## Dislocation emission from a crack tip: using the wrong stacking fault energy

In the model treated here, a sharp crack under rising load either cleaves or first emits a dislocation onto a plane that contains its front. The first calculation of the emission load given below is **wrong**. It takes the intrinsic stacking fault energy as the resistance to emission, where the unstable stacking energy belongs, and for the assumed energies it puts the two events in the wrong order.

### Model and conventions

**Geometry.** A semi-infinite crack with a straight front lies on the $(111)$ plane of the diamond cubic lattice of silicon, whose cube edge is $a$. The crack points along $x\parallel[\bar1\bar12]$, its normal is $y\parallel[111]$, and its front runs along $[\bar110]$. Polar coordinates $(r,\theta)$ are centred on the front, with $\theta$ measured from $x$ towards $y$. The slip plane $(11\bar1)$ contains the front and leaves it along $[112]$, so that

$$\cos\theta=\frac{[\bar1\bar12]\cdot[112]}{6}=\frac13,\qquad \sin^2\theta=\frac89 ,$$

and $\theta$ is 70.5°.

The slip $\delta$ is the displacement, along increasing $r$, of the material on the side of larger $\theta$ relative to the material on the other side. It is normal to the front and therefore has edge character. Give one stacking letter to each pair of $(11\bar1)$ atomic planes joined by bonds along their normal. The decomposition of a lattice translation,

$$\tfrac a2[110]=\tfrac a3[11\bar1]+\tfrac a6[112],$$

shows that successive pairs are offset by $\tfrac a6[112]$. A slip by this same vector, of length $b=a/\sqrt6$, between two pairs turns the stacking ABC|ABC into ABC|BCA. The result is an intrinsic stacking fault, and the line that bounds it is an edge Shockley partial dislocation.

**Premises.**

1. The solid is homogeneous, isotropic, linearly elastic and in plane strain, with shear modulus $\mu$, Poisson ratio $\nu$ and $E'=2\mu/(1-\nu)$. The remote load is pure mode I, with stress intensity factor $K_I$ and energy release rate $G=K_I^2/E'$.
2. Slip is a displacement jump across a cut of zero thickness that does not open. It costs an energy $\Phi(\delta)$ per unit area, and the cut transmits the shear stress $\tau=d\Phi/d\delta$. The slip vanishes far from the tip and removes the shear stress singularity at the tip. No energy is assigned to the step left there.
3. The load rises quasi-statically from zero. The slip is uniform along the front, and there is no thermal activation.
4. The inclined plane is taken to respond like a plane directly ahead of a mode II crack, whose intensity factor $K_{\rm eff}$ is chosen to give the same shear stress on that plane before any slip.
5. Cleavage occurs at the Griffith load $G_c=2\gamma_s$, where $\gamma_s$ is the surface energy, whatever slip has taken place.

**The energy of slip.** The function $\Phi$ rises from $\Phi(0)=0$ to a maximum $\gamma_{\rm us}$, the *unstable stacking energy*. It then falls to a local minimum $\Phi(b)=\gamma_{\rm isf}$, the *intrinsic stacking fault energy*. A model curve with these properties is

$$\Phi(\delta)=\gamma_{\rm us}\left[1-\left(1-q\sin^2\frac{\pi\delta}{2b}\right)^2\right],\qquad q=1+\sqrt{1-\frac{\gamma_{\rm isf}}{\gamma_{\rm us}}},\tag{1}$$

for $0\le\delta\le b$. Its maximum lies where $\sin^2(\pi\delta/2b)=1/q$. At $\delta=b$ the identity $(1-q)^2=1-\gamma_{\rm isf}/\gamma_{\rm us}$ gives $\Phi=\gamma_{\rm isf}$.

**Parameters.** The three energies are assumed parameters: $\gamma_{\rm us}$ = 1.8 J/m², $\gamma_{\rm isf}$ = 0.06 J/m² and $\gamma_s$ = 1.5 J/m². The thresholds and verdicts that follow from them belong to the model and are not measured properties of silicon.

The elastic constants of silicon are the compiled values listed by Oses (2018): $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. The isotropic solid of premise 1 is defined by their Voigt averages, with bulk modulus $B$:

$$\mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad B=\frac{C_{11}+2C_{12}}{3},\qquad \nu=\frac{3B-2\mu}{2(3B+\mu)} .$$

These give $\mu$ = 68.0 GPa, $\nu$ = 0.218 and $E'$ = 174 GPa.

### The wrong attempt

**Step 1. Resolve the stress.** The singular mode I field is

$$\begin{pmatrix}\sigma_{xx}\\ \sigma_{yy}\\ \sigma_{xy}\end{pmatrix}=\frac{K_I\cos(\theta/2)}{\sqrt{2\pi r}}\begin{pmatrix}1-\sin(\theta/2)\sin(3\theta/2)\\ 1+\sin(\theta/2)\sin(3\theta/2)\\ \sin(\theta/2)\cos(3\theta/2)\end{pmatrix}.$$

The shear stress on the slip plane is $\sigma_{r\theta}=(\sigma_{yy}-\sigma_{xx})\sin\theta\cos\theta+\sigma_{xy}\cos2\theta$, which reduces to

$$\sigma_{r\theta}=\frac{K_{\rm eff}}{\sqrt{2\pi r}},\qquad K_{\rm eff}=K_I\sin\frac\theta2\cos^2\frac\theta2 .\tag{2}$$

It is positive for $0<\theta<\pi$, so it drives the slip in the sense that forms the fault.

**Step 2. Find the driving force for slip.** By premise 4 the energy release rate available to slip is $g=K_{\rm eff}^2/E'$. With $\cos^2(\theta/2)=(1+\cos\theta)/2$ and $\sin^2(\theta/2)\cos^2(\theta/2)=\tfrac14\sin^2\theta$,

$$g=\frac{(1+\cos\theta)\sin^2\theta}{8}\,G .\tag{3}$$

For $\cos\theta=1/3$ this is $g=\tfrac{4}{27}G$.

**Step 3. Equate it to a resistance (wrong).** The partial leaves an intrinsic fault behind it, at a cost $\gamma_{\rm isf}$ per unit area. The attempt concludes that emission begins as soon as the driving force can pay for this fault:

$$g=\gamma_{\rm isf}\quad\text{at emission}\qquad\textbf{(wrong)}.\tag{4}$$

**Step 4. Compare with cleavage.** Equations (3) and (4) give

$$G_w=\frac{8\gamma_{\rm isf}}{(1+\cos\theta)\sin^2\theta}=\frac{27}{4}\gamma_{\rm isf}\qquad\textbf{(wrong as an emission load)}.\tag{5}$$

Its value is 0.405 J/m², below the cleavage load $G_c$ = 3 J/m². The attempt thus reaches the wrong answer that the model crack emits a partial at 13.5 percent of the energy release rate needed for cleavage.

### The symptom

Equation (5) does not contain the height of the barrier that the slip must cross. To expose the consequence, hold $\gamma_{\rm us}$ fixed and let $\gamma_{\rm isf}\to0$. Then $q\to2$, and Eq. (1) becomes

$$\Phi=\gamma_{\rm us}\sin^2\frac{\pi\delta}{b},\qquad \tau=\frac{\pi\gamma_{\rm us}}{b}\sin\frac{2\pi\delta}{b}.$$

The plane still has a shear strength $\pi\gamma_{\rm us}/b$, and each element of it must still take up the energy $\gamma_{\rm us}$ per unit area on its way to $\delta=b$. Yet Eq. (5) gives $G_w\to0$. It predicts that a vanishing load creates a dislocation on a plane of any strength.

The same defect appears if Step 3 is applied to a perfect dislocation. Slip by a lattice translation restores the crystal and leaves no fault energy. The reasoning would then give a zero emission load, so that no crack meeting a slip plane along its front could cleave before emitting, however strong that plane were made.

### The faulty line

Equations (2) and (3) follow from the elastic field and premise 4. The fault lies in Eq. (4), which uses the energy of the *final state* of the slip as the condition for *reaching* that state.

The question that Eq. (4) does answer is found by placing an already formed partial, treated as a Volterra line, at a distance $x$ ahead of the mode II crack of premise 4. Three forces per unit length act on it: the Peach–Koehler force of the crack field, the Rice–Thomson image force towards the tip, and the pull of the fault. Their sum, counted positive away from the tip, is

$$F(x)=\frac{K_{\rm eff}\,b}{\sqrt{2\pi x}}-\frac{\mu b^2}{4\pi(1-\nu)x}-\gamma_{\rm isf}.$$

Completing the square in $b/\sqrt{2\pi x}$ gives

$$F(x)=g-\gamma_{\rm isf}-\frac{E'}{4}\left(\frac{b}{\sqrt{2\pi x}}-\frac{2K_{\rm eff}}{E'}\right)^2 .\tag{6}$$

The largest force is therefore $g-\gamma_{\rm isf}$. For $g<\gamma_{\rm isf}$ the partial is drawn back into the crack from any distance. For $g>\gamma_{\rm isf}$ there is an interval of $x$ in which it is pushed outward, and it comes to rest at the outer end of that interval. Thus $G_w$ is the least load that can keep an existing partial out of the crack. Equation (6) presupposes a dislocation with its full Burgers vector and says nothing about the load needed to form one.

### The mended derivation

Formation is described by following the slip as it grows from zero. In the mode II problem of premise 4, take local axes with the crack on $x<0$ and the slip plane on $x>0$, both at $y=0$. The slip $\delta(x)=u_x(x,0^+)-u_x(x,0^-)$ falls from $\delta_t$ at the tip to zero far ahead.

For a homogeneous elastic body in equilibrium, without body forces and with traction-free crack faces, the integral

$$J=\int_\Gamma\left(W n_x-t_i\frac{\partial u_i}{\partial x}\right)ds$$

is independent of the path $\Gamma$, which runs through elastic material from the lower crack face to the upper one. Here $W$ is the strain energy density, $n$ the outward normal of the path, $t_i$ the traction and $u_i$ the displacement. On a remote path the field is the mode II singular field, and $J=K_{\rm eff}^2/E'=g$.

Now shrink the path onto the two sides of the cut. There $n_x=0$, so the term in $W$ drops out. The shear traction is $t_x=+\tau$ on the upper side and $-\tau$ on the lower side. The normal tractions contribute equal and opposite terms, since the cut does not open. The tip itself contributes nothing, because its singularity has been removed. Hence

$$g=-\int_0^\infty\tau\,\frac{d\delta}{dx}\,dx=\int_0^{\delta_t}\tau(\delta)\,d\delta=\Phi(\delta_t).\tag{7}$$

In equilibrium the driving force equals the slip energy *at the current tip slip*.

By premise 3 the tip starts at $\delta_t=0$ and moves up the rising part of $\Phi$, with $d\delta_t/dg=1/\tau(\delta_t)$. This branch ends at the maximum of $\Phi$, where $\tau=0$ and the derivative diverges. For $g>\gamma_{\rm us}$, Eq. (7) has no solution in $0\le\delta_t\le b$. The slip then runs over the barrier and a partial leaves the tip. The line that replaces Eq. (4) is

$$g=\gamma_{\rm us}\quad\text{at emission}.\tag{8}$$

Together with Eq. (3) it gives the **Rice criterion** for mode I loading and edge slip, valid under premises 1 to 4:

$$\boxed{G_e=\frac{8\gamma_{\rm us}}{(1+\cos\theta)\sin^2\theta}}\tag{9}$$

The height of the maximum of $\Phi$ enters, and the rest of its shape does not. In particular, $G_e$ stays finite as $\gamma_{\rm isf}\to0$, so the symptom is gone.

By premise 5, cleavage comes first if $2\gamma_s<G_e$, that is, if

$$\frac{\gamma_s}{\gamma_{\rm us}}<\frac{4}{(1+\cos\theta)\sin^2\theta}.\tag{10}$$

For the inclined $\{111\}$ plane, $G_e=\tfrac{27}{4}\gamma_{\rm us}$ and the right side of Eq. (10) is $27/8$. With $C=\cos\theta$, the angular factor $(1+C)(1-C^2)$ has the derivative $(1+C)(1-3C)$ and is greatest at $C=1/3$. For a given $\gamma_{\rm us}$, no other inclination has a lower emission load.

For the model curve (1), Eq. (7) can be solved on the rising branch:

$$\frac{\delta_t}{b}=\frac2\pi\arcsin\sqrt{\frac{1-\sqrt{1-g/\gamma_{\rm us}}}{q}} .\tag{11}$$

At $g=\gamma_{\rm isf}$, Eq. (7) has two roots in $0\le\delta_t\le b$. One is $\delta_t=b$, the completed fault that the wrong attempt had in view. The other is given by Eq. (11) and lies before the barrier. Continuous loading from zero reaches this second root.

### The size of the error

Dividing Eq. (9) by Eq. (5), and using $K_I=\sqrt{E'G}$ for the corresponding intensity factors, gives

$$\frac{G_e}{G_w}=\frac{\gamma_{\rm us}}{\gamma_{\rm isf}},\qquad \frac{K_e}{K_w}=\sqrt{\frac{\gamma_{\rm us}}{\gamma_{\rm isf}}} .$$

Neither ratio depends on the angle or on the elastic constants. With the assumed energies, the wrong attempt underestimates the emission load by a factor of 30 in $G$ and by a factor of 5.48 in $K_I$. The table gives the three loads, with the tip slip from Eq. (11).

| Load | $G$ (J/m²) | $K_I$ (MPa m$^{1/2}$) | $g$ (J/m²) | $\delta_t/b$ |
|---|---|---|---|---|
| Wrong emission load, Eq. (5) | 0.405 | 0.265 | 0.0600 | 0.0587 |
| Cleavage, $2\gamma_s$ | 3 | 0.722 | 0.444 | 0.166 |
| Emission, Eq. (9) | 12.15 | 1.45 | 1.80 | 0.503 |

At the load where the wrong attempt announces a complete partial, the tip has slipped by 5.9 percent of $b$ and is still on the rising branch. At the cleavage load the driving force has reached 24.7 percent of $\gamma_{\rm us}$, and the tip slip is still short of the maximum of $\Phi$. Emission would need 4.05 times the energy release rate at which the crack cleaves.

The tip slip $\delta_t$ runs from 0 to $b$ in the figure, which shows the equilibrium load $G=\tfrac{27}{4}\Phi(\delta_t)$ from Eqs. (1), (3) and (7) for $\gamma_{\rm us}$ = 1.8 J/m² and $\gamma_{\rm isf}$ = 0.06 J/m². A rising load carries the tip up the left branch, past $G_w$, and meets the cleavage load $G_c$ well below the maximum $G_e$ at $\delta_t/b$ = 0.503. The curve returns to $G_w$ at $\delta_t=b$, so the completed fault that the wrong attempt had in view lies on the far side of the barrier.

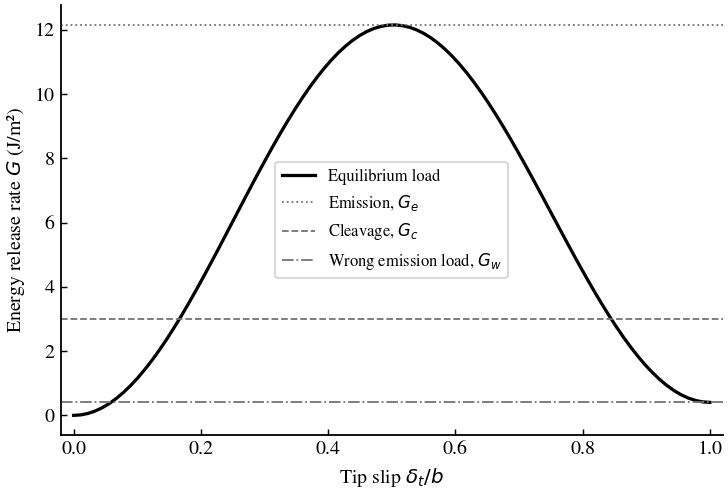

The error reverses the verdict whenever $G_w<2\gamma_s<G_e$, which for this geometry is

$$\frac{27}{8}\gamma_{\rm isf}<\gamma_s<\frac{27}{8}\gamma_{\rm us}.$$

With the assumed fault energies this range extends from 0.2025 J/m² to 6.075 J/m², and the assumed surface energy of 1.5 J/m² lies inside it. The model $\{111\}$ crack therefore cleaves before it emits the edge partial onto the inclined $\{111\}$ plane, the opposite of what the wrong attempt predicts.